# Short fibres in a metal: the coated-inclusion model and its tube limit

A metal heat spreader filled with short fibres, the arrangement meant by pitch carbon fibres in copper, is reduced here to three fibres at right angles. Along its axis each fibre is a chain of three thermal resistors. Across its axis it is a single dipole mode. Both problems close in a few lines and can be set against the general formula for coated ellipsoids and against the formula for long tubes.

## Conventions

- The matrix is isotropic with conductivity $k_m$. A fibre core has conductivity $k_3$ along its axis and $k_1$ across it.
- A fibre is a circular cylinder of diameter $d$, length $\ell$ and aspect ratio $p=\ell/d$. An ellipsoid of revolution has semi-axes $a_1=a_2$ and $a_3=pa_1$, and is matched to the fibre by $a_1=d/2$.
- The interface has thermal resistance $R$ per unit area: a heat flux $q$ through it causes a temperature drop $Rq$. The Kapitza length is $a_K=Rk_m$.
- $G$ is the magnitude of the applied temperature gradient, and heat flows down the gradient.
- The volume fraction $f$ enters to first order, so each fibre sees the applied gradient.
- A superscript $c$ marks the conductivity of a perfectly bonded body that replaces core plus interface.

## Along the axis: two unknown temperatures

Premises: the side wall passes no heat, and the matrix temperatures at the two end caps differ by the undisturbed amount $G\ell$. Set the cold side to zero. The unknowns are the core temperatures $T_1$ and $T_2$ just inside the caps. Flux balance at these two nodes reads

$$
\frac{G\ell-T_1}{R}=\frac{k_3}{\ell}(T_1-T_2)=\frac{T_2}{R}.
$$

The three resistances per area, $R$, $\ell/k_3$ and $R$, add in series, so

$$
q=\frac{G\ell}{2R+\ell/k_3}=k_{33}^cG,\qquad
k_{33}^c=\frac{k_3}{1+2Rk_3/\ell}.
$$

The length $\ell=2Rk_3$ halves the axial conductivity.

## Across the axis: one dipole mode

Premise: the fibre is long enough that the field across it is two-dimensional. Let $r$ and $\theta$ be polar coordinates in the cross-section, with $\theta=0$ along the heat flow, and let $a=d/2$. The fields are

$$
T_{\rm in}=-Gg\,r\cos\theta,\qquad
T_{\rm out}=-G\left(r+\frac{ba^2}{r}\right)\cos\theta ,
$$

with two unknown numbers $g$ and $b$. Continuity of the radial flux and the temperature drop $T_{\rm in}-T_{\rm out}=Rq_r$ at $r=a$ give

$$
k_1g=k_m(1-b),\qquad 1+b=g\left(1+\frac{Rk_1}{a}\right).
$$

Eliminating $g$ yields

$$
b=\frac{k_m-k_{11}^c}{k_m+k_{11}^c},\qquad
k_{11}^c=\frac{k_1}{1+Rk_1/a}=\frac{k_1}{1+2Rk_1/d}.
$$

This is the dipole of a perfectly bonded cylinder of conductivity $k_{11}^c$. The matrix field is therefore the same for the two bodies, and the replacement is exact for this mode. Inside the replacement body the gradient is $2k_mG/(k_m+k_{11}^c)$.

## Three fibres stand for all orientations

A fibre whose axis makes an angle $\vartheta$ with the applied gradient contributes its axial response with weight $\cos^2\vartheta$ and its transverse response with weight $\sin^2\vartheta$. For random axes the mean weights are $1/3$ and $2/3$. Three equal fibres along $x$, $y$ and $z$ have the same mean weights for every direction of the gradient, because the squares of the direction cosines add to one.

Each replacement body adds to the mean flux its excess conductivity times its inner gradient. Summing the three fibres gives

$$
\frac{k}{k_m}=1+\frac f3\left[\frac{k_{33}^c}{k_m}-1+4\,\frac{k_{11}^c-k_m}{k_{11}^c+k_m}\right].
\tag{1}
$$

## General statement: the coated ellipsoid

Replace the interface by a shell of thickness $\delta$ and conductivity $k_s=\delta/R$, and let $\delta\to0$. The core fills the fraction

$$
v=\frac{a_1^2a_3}{(a_1+\delta)^2(a_3+\delta)},\qquad
1-v=\left(2+\frac1p\right)\frac{\delta}{a_1}+O(\delta^2)
$$

of the coated body. Premise: the inner and outer surfaces share the same depolarisation factor $L_{ii}$. The Maxwell Garnett formula for a core of conductivity $k_{ii}$ in the shell material is then

$$
k_{ii}^c=k_s+\frac{v\,k_s(k_{ii}-k_s)}{k_s+(1-v)L_{ii}(k_{ii}-k_s)} ,
$$

where $k_{ii}$ means $k_1$ or $k_3$. Numerator and denominator of the fraction both vanish in proportion to $\delta$, and their ratio tends to

$$
k_{ii}^c=\frac{k_{ii}}{1+\gamma L_{ii}k_{ii}/k_m},\qquad
\gamma=\left(2+\frac1p\right)\frac{a_K}{a_1}\quad(p\ge1).
\tag{2}
$$

The depolarisation factors for $p>1$ are

$$
L_{33}=\int_0^1\!\frac{t^2\,dt}{p^2-(p^2-1)t^2}
=\frac{1}{p^2-1}\left[\frac{p\,\operatorname{arcosh}p}{\sqrt{p^2-1}}-1\right],\qquad
L_{11}=\frac{1-L_{33}}2 .
$$

At $p=1$ the integral gives $L_{33}=1/3$. A uniform ellipsoid in a uniform applied gradient has a uniform inner gradient, which leads to the dilute random composite

$$
\frac{k}{k_m}=1+\frac f3\sum_{i=1}^{3}\frac{k_{ii}^c-k_m}{k_m+L_{ii}(k_{ii}^c-k_m)} .
\tag{3}
$$

With $L_{33}=0$ and $L_{11}=L_{22}=1/2$, equation (3) becomes equation (1).

### Where the small model and the shell agree

**Across the axis they agree.** For $p\to\infty$, $L_{11}=1/2$ and $\gamma=2a_K/a_1$, so $\gamma L_{11}k_1/k_m=Rk_1/a_1$. This is the dipole-mode result. Concentric circles share their depolarisation factor, so the premise of the shell formula is met.

**Along the axis they differ.** The resistive term in the denominator is $\gamma L_{33}k_3/k_m$ for the shell and $2Rk_3/\ell$ for the chain. Their ratio is

$$
\frac{\gamma L_{33}k_3/k_m}{2Rk_3/\ell}=(2p+1)L_{33}.
$$

It equals one at $p=1$ and behaves as $2(\ln 2p-1)/p$ for large $p$, so it tends to zero. The end-cap resistance of a long tube is therefore a separate premise and cannot be obtained as the needle limit of equation (2).

## The tube limit

Write the chain result with $a_K$ and $p$:

$$
\frac{k_{33}^c}{k_m}=\frac{p\,k_c/k_m}{p+(2a_K/d)(k_c/k_m)},\qquad k_c\equiv k_3 .
$$

If this ratio is large, it dominates the bracket in equation (1), and

$$
\frac{k}{k_m}=1+\frac{fp}{3}\,\frac{k_c/k_m}{p+(2a_K/d)(k_c/k_m)} .
\tag{4}
$$

The dropped terms can be bounded. The fraction multiplied by 4 in equation (1) lies between $-1$ and $1$, so equation (1) minus equation (4) lies between $-5f/3$ and $f$. The ratio of the two increments tends to one as $k_{33}^c/k_m\to\infty$.

Equation (3) adds a condition on the shape: $L_{33}(k_{33}^c/k_m-1)$ must be small compared with one. The tube limit thus rests on four premises:

1. dilute, randomly oriented tubes;
2. axial heat exchange through the end caps;
3. $k_{33}^c\gg k_m$;
4. $L_{33}k_{33}^c/k_m\ll1$.

## Numbers for two model composites

Case A is a metal matrix with short fibres. Case B is a poorly conducting matrix with thin tubes. The conductivities $k_m$, $k_3$ and $k_1$ in the table are assumed model parameters, and so is the interface resistance $R=$ 10⁻⁸ m² K/W used for both cases. Sizes and volume fractions are given conditions.

| Quantity | A: fibres in metal | B: tubes in poor conductor |
|---|---:|---:|
| $k_m$ in W/(m K), assumed | 400 | 0.4 |
| $k_3$ in W/(m K), assumed | 800 | 1000 |
| $k_1$ in W/(m K), assumed | 20 | 10 |
| $d$ in nm | 10000 | 10 |
| $\ell$ in nm | 200000 | 10000 |
| $p$ | 20.0 | 1000 |
| $f$ | 0.05 | 0.001 |
| $a_K$ in nm | 4000 | 4.00 |
| $k_{33}^c$ from the chain, W/(m K) | 741 | 333 |
| $k_{11}^c$ from the dipole mode, W/(m K) | 19.2 | 0.476 |
| $k/k_m$, three fibres, equation (1) | 0.9536 | 1.278 |
| $k/k_m$, tube limit, equation (4) | 1.031 | 1.278 |
| $k/k_m$, coated ellipsoids, equations (2) and (3) | 0.9557 | 1.799 |

### Case A: the tube limit has the wrong sign

The three-fibre model and the coated ellipsoids both predict that the filler lowers the conductivity. The tube limit predicts a rise. Premise 3 fails here, since $k_{33}^c/k_m$ is 1.85, and the transverse terms dropped from equation (1) decide the sign.

Setting the bracket in equation (1) to zero gives the axial conductivity at which the filler breaks even:

$$
k_{33}^{c}=k_m\left[1+4\,\frac{k_m-k_{11}^c}{k_m+k_{11}^c}\right].
$$

For case A this is 1850 W/(m K). It exceeds the core value $k_3$, while $k_{33}^c$ stays below $k_3$ at any length. Longer fibres of the same core therefore cannot reach break-even in this model. For $k_{11}^c\to0$ the requirement becomes $k_{33}^c=5k_m$.

### Case B: the tube limit reproduces the small model

Here $k_{33}^c/k_m$ is 833, and $L_{33}(k_{33}^c/k_m-1)$ is 0.00549. Equations (1) and (4) agree to within the bound derived above. The halving length $2Rk_3$ is 2.00 × 10⁴ nm, longer than the tube, so the end caps remove more than half of the axial conductivity.

The coated ellipsoid gives a larger increase. Its axial resistive term is smaller than that of the chain by the factor $(2p+1)L_{33}=$ 0.0132. The difference between the last two rows of the table thus comes from the premise about where heat enters the tube.

The tube length $\ell$ is varied in the plot, with the diameter fixed at 10 nm, the volume fraction at 0.001, and the conductivities and $R$ at their case B values. The coated ellipsoids reach a large increase at much shorter lengths than the tube limit, which gains half of its long-tube increase only at $\ell=2Rk_3$. The two curves lie close together at both ends of the range, so the axial premise matters most at the lengths between.

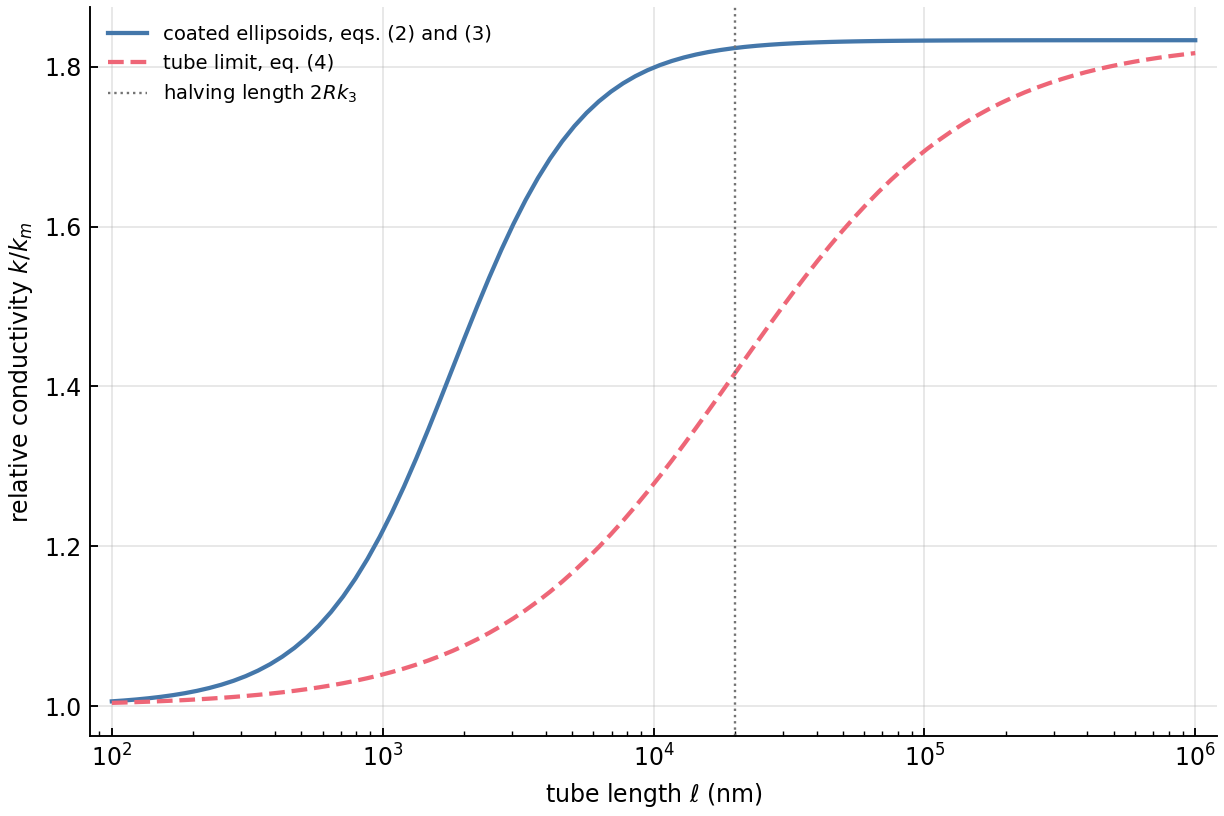

### A long tube is not defined by $p$ alone

Put the fibres of case A into the matrix of case B. The quantity $L_{33}(k_{33}^c/k_m-1)$ rises to 12.5, so premise 4 fails. Equation (3), used with the chain value of $k_{33}^c$, divides the axial contribution by one plus this number. Equation (4) lacks that divisor and overestimates the axial contribution accordingly.

## Choosing the formula

- Use equation (1) for dilute random fibres with end-cap exchange when $L_{33}|k_{33}^c/k_m-1|\ll1$. It keeps the transverse terms, which decide the sign in case A.
- Use equation (4) when $k_{33}^c/k_m$ is also large.
- Use equations (2) and (3) when the premise is a coated ellipsoid with a shared depolarisation factor.
- State the axial premise with every result, because for long tubes equations (2) and (4) assign different resistances to the same $R$.